# Rigidity catastrophe of a Morse crystal: inferring the Born limit from two bond stiffnesses

## Model and conventions

The system is a Morse model of fcc aluminium, a wiring metal. Its premises are these.

- Nearest neighbours interact through $V(r)=D\left[e^{-2\alpha(r-r_0)}-2e^{-\alpha(r-r_0)}\right]$, with depth $D$, inverse range $\alpha$ and minimum at $r_0$. Other pairs do not interact.
- A bond of mean length $R$ has the energy $V(R+u)$, where $u$ is the relative displacement of its two atoms projected on the mean bond direction.
- The statistics are classical, and $u$ is Gaussian with zero mean and variance $s=\langle u^2\rangle$. The Gaussian is that of a harmonic crystal whose bonds all have one self-consistent stiffness $K$.
- The external load is zero, except where a uniform dilation is used to test stability.

Brackets denote the Gaussian average, $k$ is Boltzmann's constant, and $y=\alpha^2 s$. The number of vibrational modes per bond is $\nu$: it is 1 for a linear chain and $1/2$ for the fcc crystal.

## Results

**1. Self-consistent stiffness.** At zero load

$$K=K_0e^{-y},\qquad K_0=2\alpha^2D,\qquad y\,e^{-y}=\frac{\nu kT}{2D},\qquad R=r_0+\frac{3y}{2\alpha}.$$

**2. Catastrophe.** A solution exists up to

$$kT_c=\frac{2D}{e\,\nu},$$

which is $2D/e$ for the chain and $4D/e$ for the fcc crystal. There $y=1$ and $K=K_0/e$.

**3. Born limit.** The stiffness of a bond against slow isothermal dilation, with $s$ free to adjust, is

$$G=K\,\frac{1-y}{1+\tfrac72 y},$$

and the isothermal bulk modulus of the fcc crystal is $B=2\sqrt2\,G/(3R)$. The Born criterion $C_{11}+2C_{12}=3B>0$ therefore fails at $T_c$, although the phonon stiffness $K$ is still finite there. The shear criteria are separate conditions and are not evaluated here.

**4. Inversion.** Let $K_1$ and $K_2$ be the stiffnesses at $T_1<T_2$. With $t_i=kT_i/K_i$ and $\Lambda=\ln(K_1/K_2)$,

$$b\equiv\nu\alpha^2=\frac{\Lambda}{t_2-t_1},\qquad y_i=b\,t_i,\qquad K_0=K_1e^{y_1},\qquad kT_c=\frac{K_0}{e\,b}.$$

The limit $T_c$ follows without knowledge of $\nu$. Once $\nu$ is known, $\alpha=\sqrt{b/\nu}$ and $D=\nu K_0/(2b)$.

**5. Errors.** For small relative errors $\delta_i=\mathrm dK_i/K_i$ and error-free temperatures,

$$\frac{\mathrm dT_c}{T_c}=\frac{\mathrm dD}{D}=\frac{(1-y_1)(1-y_2)}{\Lambda}\,(\delta_2-\delta_1).$$

A common relative error of both stiffnesses leaves $D$ and $T_c$ unchanged.

## The problem

The following values are made for the exercise, in the form in which an analysis of phonon frequencies and bond lengths would report them.

| Quantity | Value | Standard uncertainty |
|---|---|---|
| $K_1$ at 300 K | 11.36 N/m | 0.01 N/m |
| $K_2$ at 900 K | 10.77 N/m | 0.01 N/m |
| $\Delta R=R(T_2)-R(T_1)$ | 0.0686 Å | 0.0005 Å |

The three errors are independent, and the temperatures are taken as error-free. Wanted are $\alpha$, $D$ and $T_c$, together with a test of the mode count $\nu=1/2$.

## The solution in numbers

The two abscissas are $t_1=$ 0.03646 Å² and $t_2=$ 0.1154 Å², and the logarithm is $\Lambda=$ 0.05333. Their ratio gives $b=$ 0.676 Å⁻². Then $y_1=$ 0.0246 and $y_2=$ 0.0780. Both are below 1, so the data lie on the branch that is stable against dilation.

With $\nu=1/2$ the inferred parameters are as follows.

| Parameter | Value | Standard uncertainty |
|---|---|---|
| $K_0$ | 11.643 N/m | 0.015 N/m |
| $\alpha$ | 1.163 Å⁻¹ | 0.013 Å⁻¹ |
| $D$ | 0.269 eV | 0.006 eV |
| $T_c$ | 4590 K | 99 K |

These numbers belong to the model crystal defined by the made-up data, not to aluminium metal.

The bond length supplies the test of $\nu$. Since $\Delta R=3\Lambda/(2\alpha)$, it fixes $\alpha$ without a mode count, and comparison with $b=\nu\alpha^2$ gives

$$\nu=\frac{4\,(\Delta R)^2}{9\,\Lambda\,(t_2-t_1)}.$$

The data yield $\nu=$ 0.497 with a standard uncertainty of 0.014. This agrees with $1/2$ within one standard uncertainty. The chain value $\nu=1$ is more than ten standard uncertainties away.

The inferred model has the following course.

| Temperature | $y$ | $K/K_0$ | $G/K$ |
|---|---|---|---|
| 300 K | 0.0246 | 0.976 | 0.898 |
| 900 K | 0.0780 | 0.925 | 0.724 |
| 4590 K | 1 | 0.368 | 0 |

The dilation stiffness $G$ falls faster than the phonon stiffness $K$, because the factor $(1-y)/(1+\tfrac72y)$ itself decreases with $y$.

## Proofs

### Gaussian averages and zero load

For a Gaussian variable, $\langle e^{-\lambda u}\rangle=e^{\lambda^2s/2}$. With $x=R-r_0$ the mean bond energy is

$$\langle V\rangle=D\left[e^{-2\alpha x+2y}-2e^{-\alpha x+y/2}\right].$$

Zero load requires $\partial\langle V\rangle/\partial x=0$, hence $e^{-2\alpha x+2y}=e^{-\alpha x+y/2}$ and

$$\alpha x=\tfrac32y .$$

At this length both exponentials equal $e^{-y}$. The mean curvature is then

$$\langle V''\rangle=\alpha^2D\,(4-2)\,e^{-y}=2\alpha^2D\,e^{-y}.$$

### The mode count

In a classical harmonic crystal each mode of non-zero stiffness carries the mean potential energy $kT/2$. The potential energy is also $Ks/2$ per bond when all bonds are equivalent. With $\nu$ modes per bond,

$$Ks=\nu kT .$$

An fcc crystal of $N$ atoms has $3N$ modes and $6N$ nearest-neighbour bonds, which are equivalent by cubic symmetry. This gives $\nu=1/2$, provided that no modes except the three uniform translations are free of energy; those three drop out of the count per bond as $N\to\infty$.

The proviso holds for periodic boundaries. A mode with wave vector $\mathbf q$ and polarisation $\mathbf v$ costs no energy only if every bond vector $\mathbf R_b$ not perpendicular to $\mathbf v$ has $\mathbf q\cdot\mathbf R_b$ equal to a multiple of $2\pi$. A plane spanned by two bond directions is of type {111} or {001}. In the first case the three bonds leading to the next layer generate the lattice. In the second case the bonds outside the plane do so too, since for example $[110]=[101]+[01\bar1]$. If fewer bonds are perpendicular to $\mathbf v$, the remaining set is larger and still generates the lattice. So $\mathbf q$ is a reciprocal-lattice vector, and the mode is a uniform translation.

### The self-consistent free energy

A harmonic trial crystal with bond stiffness $\kappa$ has squared frequencies proportional to $\kappa$. Its free energy per bond is therefore $\tfrac12\nu kT\ln\kappa$ plus a function of temperature. The variational free energy is obtained by replacing the mean harmonic bond energy, $\kappa s/2=\nu kT/2$, by $\langle V\rangle$. With $\kappa=\nu kT/s$ it becomes, per bond,

$$\phi(R,s)=\langle V\rangle-\tfrac12\nu kT\ln s+c(T).$$

A Gaussian average obeys $\partial\langle V\rangle/\partial s=\tfrac12\langle V''\rangle$. Stationarity in $s$ thus gives

$$\langle V''\rangle=\frac{\nu kT}{s}=\kappa\equiv K .$$

Multiplying $s=\nu kT/K$ by $\alpha^2$ and inserting $K=2\alpha^2De^{-y}$ yields $ye^{-y}=\nu kT/(2D)$.

The function $ye^{-y}$ has the derivative $(1-y)e^{-y}$. It rises from 0 to $1/e$ at $y=1$ and falls afterwards. Hence there are two solutions for $0<T<T_c$, one at $T_c$ and none above, with $\nu kT_c/(2D)=1/e$. This proves results 1 and 2.

### Why the end point is a Born limit

At zero load the third and fourth derivatives of the bond energy average to

$$\langle V'''\rangle=-6\alpha^3De^{-y},\qquad\langle V''''\rangle=14\alpha^4De^{-y}.$$

The second derivatives of $\phi$ are therefore

$$\phi_{RR}=2\alpha^2De^{-y},\qquad \phi_{Rs}=-3\alpha^3De^{-y},\qquad \phi_{ss}=\alpha^4De^{-y}\left(\frac72+\frac1y\right).$$

In a slow isothermal dilation $s$ follows $R$ so that $\phi_s=0$ remains true. The resulting stiffness is

$$G=\phi_{RR}-\frac{\phi_{Rs}^2}{\phi_{ss}}
=\alpha^2De^{-y}\left[2-\frac{9y}{1+\tfrac72y}\right]
=K\,\frac{1-y}{1+\tfrac72y}.$$

Since $\phi_{ss}>0$, the solution with $y<1$ is a local minimum of $\phi$ and the solution with $y>1$ is a saddle point. They merge at $T_c$.

The scaled variance $y$ runs through both zero-load solutions in the plot of $T/T_c$, $K/K_0$ and $G/K_0$; these ratios contain no further parameter. The temperature has its maximum at $y=1$, exactly where $G$ passes through zero, while $K$ is still finite and decreases smoothly through this point.

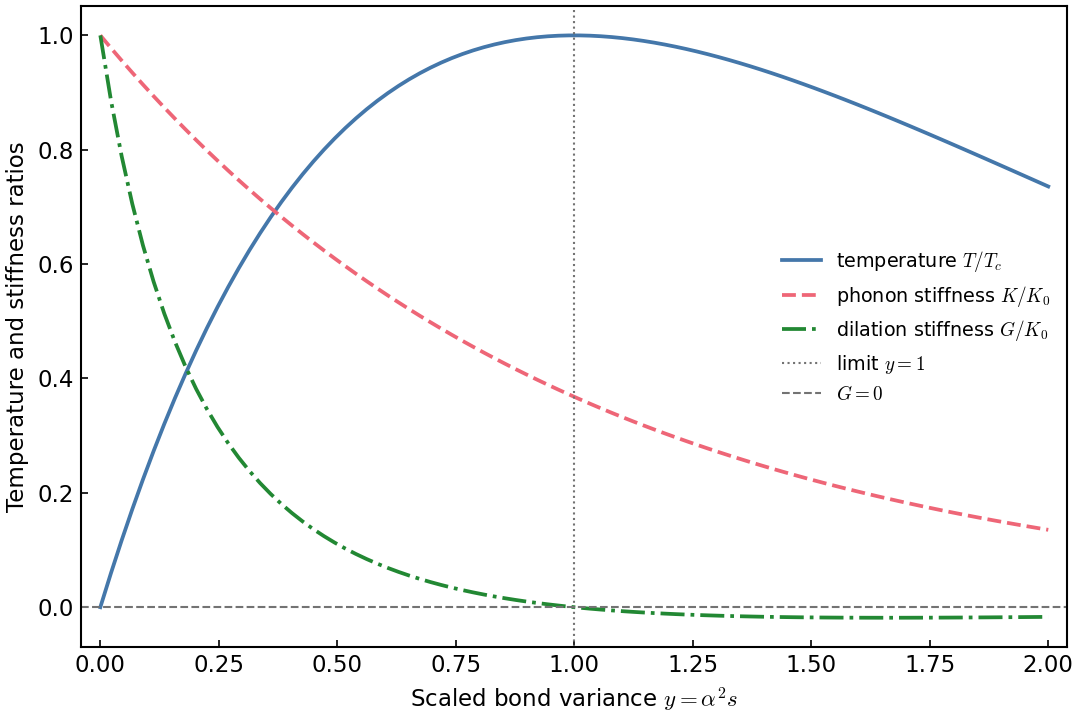

For the bulk modulus, an fcc atom has the volume $\Omega=R^3/\sqrt2$ and six bonds. At zero pressure

$$B=\Omega\,\frac{\mathrm d^2(6\phi)}{\mathrm d\Omega^2}=6\,G\,\Omega\left(\frac{R}{3\Omega}\right)^2=\frac{2\sqrt2\,G}{3R}.$$

The sign of $B$ is the sign of $1-y$, which proves result 3.

The approach to the limit follows from $T/T_c=y\,e^{1-y}$. Expansion about $y=1$ gives $1-T/T_c\simeq\tfrac12(1-y)^2$, and so, to leading order,

$$G\simeq\frac29\,\frac{K_0}{e}\sqrt{2\left(1-\frac{T}{T_c}\right)} .$$

The bulk modulus vanishes as a square root, while $K$ tends to $K_0/e$.

### The inversion

From $s=\nu kT/K$ one has $y=\nu\alpha^2kT/K=b\,t$. Taking the logarithm of $K=K_0e^{-y}$ gives

$$\ln K=\ln K_0-b\,\frac{kT}{K}.$$

A plot of $\ln K$ against $kT/K$ is a straight line for this model at every temperature up to $T_c$. Two points determine its slope $-b$ and its intercept $\ln K_0$. Inserting $D=K_0/(2\alpha^2)$ and $\alpha^2=b/\nu$ into $kT_c=2D/(e\nu)$ cancels $\nu$ and leaves $K_0/(eb)$.

### How errors carry through

A relative error $\delta_i$ of $K_i$ changes $t_i$ by $-t_i\delta_i$ and $\Lambda$ by $\delta_1-\delta_2$. With $\Lambda=y_2-y_1$, differentiation of $b$ gives

$$\frac{\mathrm db}{b}=\frac{(1-y_1)\delta_1-(1-y_2)\delta_2}{\Lambda},\qquad \frac{\mathrm d\alpha}{\alpha}=\frac12\,\frac{\mathrm db}{b}.$$

From $\ln K_0=\ln K_1+y_1$ follows

$$\frac{\mathrm dK_0}{K_0}=(1-y_1)\delta_1+y_1\frac{\mathrm db}{b}=\frac{y_2(1-y_1)\delta_1-y_1(1-y_2)\delta_2}{\Lambda}.$$

Subtracting the two results gives the error of $K_0/b$, to which both $D$ and $T_c$ are proportional:

$$\frac{\mathrm dD}{D}=\frac{-(1-y_2)(1-y_1)\delta_1+(1-y_1)(1-y_2)\delta_2}{\Lambda}.$$

This is result 5. For independent errors with relative standard uncertainties $\sigma_1$ and $\sigma_2$, the squares add:

$$\frac{\sigma_D}{D}=\frac{\sigma_{T_c}}{T_c}=\frac{(1-y_1)(1-y_2)}{\Lambda}\sqrt{\sigma_1^2+\sigma_2^2}.$$

The prefactor is 16.9 for the present data. The relative uncertainties of the stiffnesses, 0.088 % and 0.093 %, thus grow to 2.2 % in $D$ and $T_c$. The relative uncertainty of $K_0$ is less than a tenth of that of $D$, so the errors of $\alpha^2$ and $D$ largely cancel in the product $2\alpha^2D$.

The estimate of $\nu$ contains $\Lambda(t_2-t_1)$ in the denominator, whose relative error is $[(1+y_1)\delta_1-(1+y_2)\delta_2]/\Lambda$. With the relative standard uncertainty $\sigma_R$ of $\Delta R$,

$$\left(\frac{\sigma_\nu}{\nu}\right)^2=4\sigma_R^2+\frac{(1+y_1)^2\sigma_1^2+(1+y_2)^2\sigma_2^2}{\Lambda^2}.$$

The higher of the two data temperatures lies below a quarter of the inferred $T_c$. The value of $T_c$ is therefore an extrapolation along the model's straight line, and its quoted uncertainty covers the errors of $K_1$ and $K_2$ under the stated premises.